Dear colleague,

In the model set out below, the rate at which your TiO₂ film oxidises acetone vapour changes from first order to half order in light intensity as the light is turned up. I derive the whole curve, the local order at every point on it, and a straight-line plot from which you can read the crossover intensity.

## Premises and conventions

Densities count particles per unit volume, rates count particles rather than moles, and the intensity $I$ is the incident power per unit area.

1. **Film and gas.** The film has thickness $L$. One face meets the gas and the other face is inert. Temperature, gas composition and the coverages of adsorbed species are held fixed while $I$ is varied.
2. **Light.** The illumination is steady. The film absorbs a fraction $A$ of the incident power, and $A$ does not depend on $I$. Each absorbed photon, of energy $E$, makes one free electron and one free hole.
3. **Carriers.** The electron density $n$ and the hole density $p$ are uniform through the thickness. Electrons and holes recombine at the rate $k_r np$ per unit volume. At the gas face, holes pass to adsorbed acetone and its oxidation intermediates with flux $w_h p$, and electrons pass to adsorbed oxygen with flux $w_e n$. The coefficients $k_r$, $w_h$ and $w_e$ are positive and do not depend on $I$. Thermal generation, back transfer and other losses are left out.
4. **Chemistry.** The oxidation runs to carbon dioxide and water, the amounts of intermediates are steady, and each oxidation or reduction step uses a transferred carrier:

$$\mathrm{C_3H_6O + 5\,H_2O + 16\,h^+ \rightarrow 3\,CO_2 + 16\,H^+}$$

$$\mathrm{4\,O_2 + 16\,H^+ + 16\,e^- \rightarrow 8\,H_2O}$$

The two lines add up to $\mathrm{C_3H_6O + 4\,O_2 \rightarrow 3\,CO_2 + 3\,H_2O}$ if holes and electrons cross the surface in equal numbers. That equality is derived below. I write $z$ for the number of holes used per acetone molecule, so $z=16$ here.

## From intensity to generation rate

Per unit area of film, the absorbed power is $AI$, so the number of photons absorbed per unit time is $AI/E$. Each makes one pair, and the pairs belong to a volume $L$ per unit area. The generation rate averaged over the thickness is therefore

$$g=\frac{AI}{EL}. \tag{1}$$

The average is all we need. Since $n$ and $p$ are uniform, integrating the carrier balance over the thickness turns recombination into $Lk_r np$ and generation into $Lg$, whatever the depth profile of the absorption. Because $A$, $E$ and $L$ are fixed, $g$ is proportional to $I$, and an order in $g$ is the same as an order in $I$.

## The two carrier balances

Divide the integrated balances by $L$ and define $k_h=w_h/L$ and $k_e=w_e/L$. Then

$$\frac{dn}{dt}=g-k_r np-k_e n,\qquad \frac{dp}{dt}=g-k_r np-k_h p. \tag{2}$$

In the steady state both derivatives vanish. Subtracting one equation from the other removes generation and recombination and leaves

$$k_e n=k_h p\equiv r. \tag{3}$$

Here $r$ is the number of holes transferred per unit volume of film and unit time, and it equals the number of electrons transferred. This is the equality that the chemical equations required.

Notice that (3) does not demand $n=p$. If $k_h$ exceeds $k_e$, electrons are the more numerous carriers in the film, and the difference in charge is balanced by charge held on the adsorbed species. That surface charge is constant in time because the two transfer rates are equal.

From (3), $n=r/k_e$ and $p=r/k_h$, so

$$np=\frac{r^2}{k_e k_h}. \tag{4}$$

This suggests the geometric means

$$N=\sqrt{np},\qquad k_t=\sqrt{k_e k_h},$$

with which (4) reads $r=k_t N$. Either balance in (2) then becomes

$$g=k_r N^2+k_t N. \tag{5}$$

The two-carrier problem has been reduced to one density, with bimolecular recombination and first-order transfer. When $k_e=k_h$, the density $N$ is the common value of $n$ and $p$.

## Solving for the rate

Equation (5) is a quadratic in $N$, with roots

$$N=\frac{-k_t\pm\sqrt{k_t^2+4k_r g}}{2k_r}.$$

For $g>0$ the square root is larger than $k_t$. The lower sign gives a negative density, and the upper sign gives a positive one. Taking the upper sign and multiplying by $k_t$ gives

$$\boxed{\,r=\frac{k_t^2}{2k_r}\left[\sqrt{1+\frac{4k_r g}{k_t^2}}-1\right]\,} \tag{6}$$

Two abbreviations shorten what follows:

$$g_c=\frac{k_t^2}{k_r},\qquad s=\sqrt{1+\frac{4g}{g_c}}.$$

With them, $r=\tfrac12 g_c(s-1)$. The quantity $g_c$ has the dimension of a generation rate, and $s$ rises from 1 without bound as the light is turned up.

The quantum yield $\varphi$ is the number of transferred pairs per absorbed photon, $\varphi=r/g$. Since $(s-1)(s+1)=4g/g_c$, we have $s-1=4g/[g_c(s+1)]$, and therefore

$$\varphi=\frac{r}{g}=\frac{2}{1+s}. \tag{7}$$

The number of acetone molecules consumed per absorbed photon is $\varphi/z$.

## Stability of the steady state

A steady state describes a lasting rate if small disturbances of it die away. Linearising (2) about the steady state gives the matrix

$$J=\begin{pmatrix}-k_r p-k_e & -k_r n\\ -k_r p & -k_r n-k_h\end{pmatrix}.$$

Its trace is negative. Its determinant is

$$\det J=(k_r p+k_e)(k_r n+k_h)-k_r^2np=k_ek_h+k_r(k_h p+k_e n),$$

which is positive. A real two-by-two matrix with negative trace and positive determinant has eigenvalues with negative real parts, so small disturbances decay.

## The two limits

Substitute $N=r/k_t$ into (5):

$$g=r+\frac{r^2}{g_c}. \tag{8}$$

The first term counts transferred pairs and the second counts recombined pairs. Both are positive, so each is smaller than the sum:

$$r<g,\qquad r<\sqrt{g\,g_c}. \tag{9}$$

The rate lies below both of these curves. They are also its limits, as the next two steps show.

**Low intensity.** Dividing (8) by $r$ gives $1/\varphi=1+r/g_c$. Because $r<g$,

$$\frac{1}{1+g/g_c}<\varphi<1.$$

As $g/g_c\to0$ the lower bound tends to 1, so $\varphi\to1$ and

$$r\to g\propto I.$$

Every absorbed photon then delivers its pair to the surface, and the rate coefficients drop out of the result.

**High intensity.** Rearranging (8) gives $r^2=g_c(g-r)=g\,g_c(1-\varphi)$, so

$$r=\sqrt{g\,g_c}\,\sqrt{1-\varphi}.$$

The second bound in (9) says that $\varphi<\sqrt{g_c/g}$, which tends to zero as $g/g_c\to\infty$. The last factor therefore tends to 1, and

$$r\to\sqrt{g\,g_c}=k_t\sqrt{\frac{g}{k_r}}\propto I^{1/2},\qquad \varphi\to\sqrt{\frac{g_c}{g}}\propto I^{-1/2}.$$

The square root has a direct reading. When recombination takes nearly all the pairs, $k_r N^2$ balances $g$, so $N$ grows as $g^{1/2}$, and the transfer rate is proportional to $N$.

## The order at any intensity

Define the local order as the slope on logarithmic axes,

$$m=\frac{d\ln r}{d\ln I}=\frac{d\ln r}{d\ln g}=\frac{g}{r}\,\frac{dr}{dg}.$$

Differentiating (8) gives $dg/dr=1+2r/g_c$, while (8) itself gives $g/r=1+r/g_c$. Hence

$$m=\frac{1+r/g_c}{1+2r/g_c}.$$

Inserting $r/g_c=(s-1)/2$ turns the numerator into $(s+1)/2$ and the denominator into $s$:

$$m=\frac12\left(1+\frac1s\right). \tag{10}$$

As $s$ rises from 1 to infinity, the order falls steadily from 1 to $\tfrac12$. An order between these limits needs no extra mechanism in this model.

The same order can be written in terms of the quantum yield. From (7), $s=(2-\varphi)/\varphi$, and (10) becomes

$$m=\frac{1}{2-\varphi}. \tag{11}$$

This relation contains no rate coefficient. If you measure both the yield of transferred pairs and the slope, (11) tests the model without a fit. The yield itself has the order $m-1$ in intensity, because $\varphi=r/g$.

## Where the crossover lies

I define the crossover as the point where the two limiting laws meet. Setting $g=\sqrt{g\,g_c}$ gives

$$g=g_c=\frac{k_t^2}{k_r}. \tag{12}$$

Equations (7) and (10) give the values at this point and at three neighbouring landmarks:

| $g/g_c$ | $s$ | $\varphi$ | $m$ | Landmark |
|---|---|---|---|---|
| 1/4 | $\sqrt2$ | 0.828 | 0.854 | the two terms under the root are equal |
| 3/4 | 2 | 2/3 | 3/4 | the order is midway between its limits |
| 1 | $\sqrt5$ | 0.618 | 0.724 | the limiting laws meet |
| 2 | 3 | 1/2 | 2/3 | transfer and recombination are equal |

By (1), the crossover intensity is

$$I_c=\frac{EL\,g_c}{A}=\frac{E\,w_h w_e}{A\,k_r L}. \tag{13}$$

The second form uses $k_t^2=w_hw_e/L^2$. In terms of the absorbed photon flux $AI/E$, the crossover sits at $w_hw_e/(k_rL)$. It moves up with faster transfer of either carrier and down with faster recombination or a thicker film.

## What the acetone coverage does

Suppose, as a further premise, that $w_h$ is proportional to the acetone coverage $\theta$ while $w_e$ and $k_r$ do not depend on it. Then $g_c$ is proportional to $\theta$. Equation (6) has the form

$$r=g_c\,f(g/g_c),\qquad f(x)=\tfrac12\left(\sqrt{1+4x}-1\right).$$

Taking logarithms and differentiating at fixed $g$, the prefactor contributes 1. The argument $g/g_c$ contributes $-m$, because raising $\ln g_c$ lowers $\ln(g/g_c)$ by the same amount. Thus

$$\left(\frac{\partial\ln r}{\partial\ln\theta}\right)_g=1-m. \tag{14}$$

The orders in light and in coverage add up to 1. At low intensity the rate is first order in light and zeroth order in coverage. At high intensity it is half order in each.

## A straight line for your data

You measure the acetone consumption per unit film area and unit time, which I call $R$. Each molecule uses $z$ holes, so $R=Lr/z$. Insert $r=zR/L$ and (1) into (8), then divide by $R$ and multiply by $EL/A$:

$$\frac{I}{R}=a+bR,\qquad a=\frac{zE}{A},\qquad b=\frac{z^2E}{A\,L\,g_c}. \tag{15}$$

A plot of $I/R$ against $R$ is a straight line with intercept $a$ and slope $b$. Moreover,

$$\frac{a^2}{b}=\frac{EL\,g_c}{A}=I_c. \tag{16}$$

The crossover intensity follows from the intercept and slope alone. You need neither the absorbed fraction nor the number of holes per molecule to obtain it.

## A numerical illustration

Take a model rutile film with $L=$ 200 nm, lit at a wavelength of 365 nm, with an absorbed fraction $A=$ 0.4. The photon energy is $E=$ 3.40 eV. The compiled band gap of rutile is 3.05 eV (listed by Jiangang He 2017). The photon energy lies between one and two gaps, so a photon has enough energy for one pair but not for two.

For the kinetics I use assumed parameters: $w_h=$ 2 cm s⁻¹, $w_e=$ 0.5 cm s⁻¹ and $k_r=$ 10⁻¹⁰ cm³ s⁻¹. The rates below therefore belong to the model film.

**Rate coefficients.** Dividing the transfer velocities by $L$ gives $k_h=$ 1.00 × 10⁵ s⁻¹ and $k_e=$ 2.50 × 10⁴ s⁻¹. Their geometric mean is $k_t=$ 5.00 × 10⁴ s⁻¹.

**Crossover.** Equation (12) gives $g_c=$ 2.50 × 10¹⁹ cm⁻³ s⁻¹, and (13) gives $I_c=$ 0.680 mW cm⁻².

**One intensity in full.** At $I=$ 1 mW cm⁻², equation (1) gives $g=$ 3.67 × 10¹⁹ cm⁻³ s⁻¹. Equation (6) gives $r=$ 2.03 × 10¹⁹ cm⁻³ s⁻¹. By (3) the hole density is $p=$ 2.03 × 10¹⁴ cm⁻³ and the electron density is $n=$ 8.11 × 10¹⁴ cm⁻³. The recombination rate $k_rnp$ is 1.65 × 10¹⁹ cm⁻³ s⁻¹, and together with $r$ it accounts for the whole of $g$.

**Three intensities compared.** Repeating the calculation on both sides of the crossover gives:

| $I$ / mW cm⁻² | $g/g_c$ | $\varphi$ | $m$ | $R$ / molecules cm⁻² s⁻¹ |
|---|---|---|---|---|
| 0.01 | 0.0147 | 0.986 | 0.986 | 4.53 × 10¹¹ |
| 1 | 1.47 | 0.552 | 0.691 | 2.54 × 10¹³ |
| 100 | 147 | 0.0791 | 0.521 | 3.64 × 10¹⁴ |

From the second row to the third, the intensity rises by a factor of 100 and the rate by a factor of 14.3. A single straight line drawn through these two points on logarithmic axes would have the slope 0.578, which lies between the local orders at its ends.

The full rate is compared with its two limiting laws, $R=Lg/z$ and $R=L\sqrt{g\,g_c}/z$, in the plot of $R$ against $I$ for the model film, with $L=$ 200 nm, $A=$ 0.4, the wavelength of 365 nm and the assumed $w_h$, $w_e$ and $k_r$ held fixed. The rate stays below both lines, following the first-order one in weak light and approaching the half-order one in strong light. Where the lines cross, at $I_c=$ 0.680 mW cm⁻², it is 0.618 of their common value, so the change of order is a gradual bend.

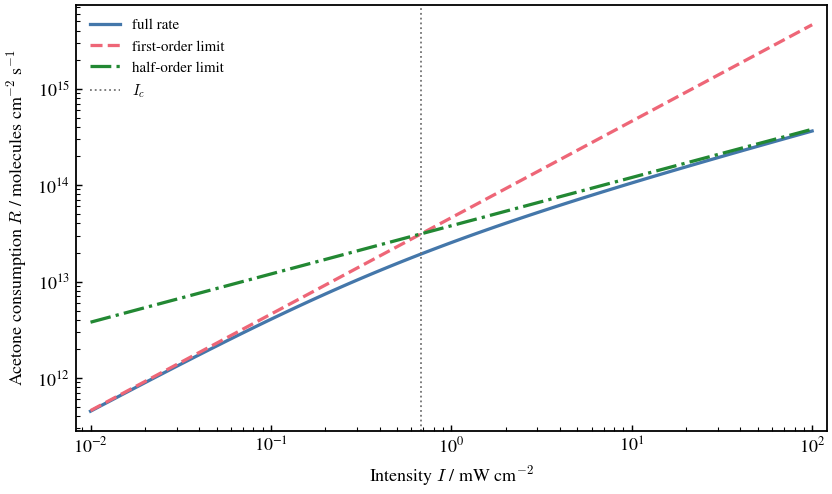

**Reading the crossover back.** Treat the first and third rows as data for (15). The line through them has the intercept $a=$ 2.18 × 10⁻¹⁷ J per molecule and the ratio $a/b=$ 3.12 × 10¹³ cm⁻² s⁻¹. Their product is $a^2/b=$ 0.680 mW cm⁻², the crossover intensity found above from the rate coefficients.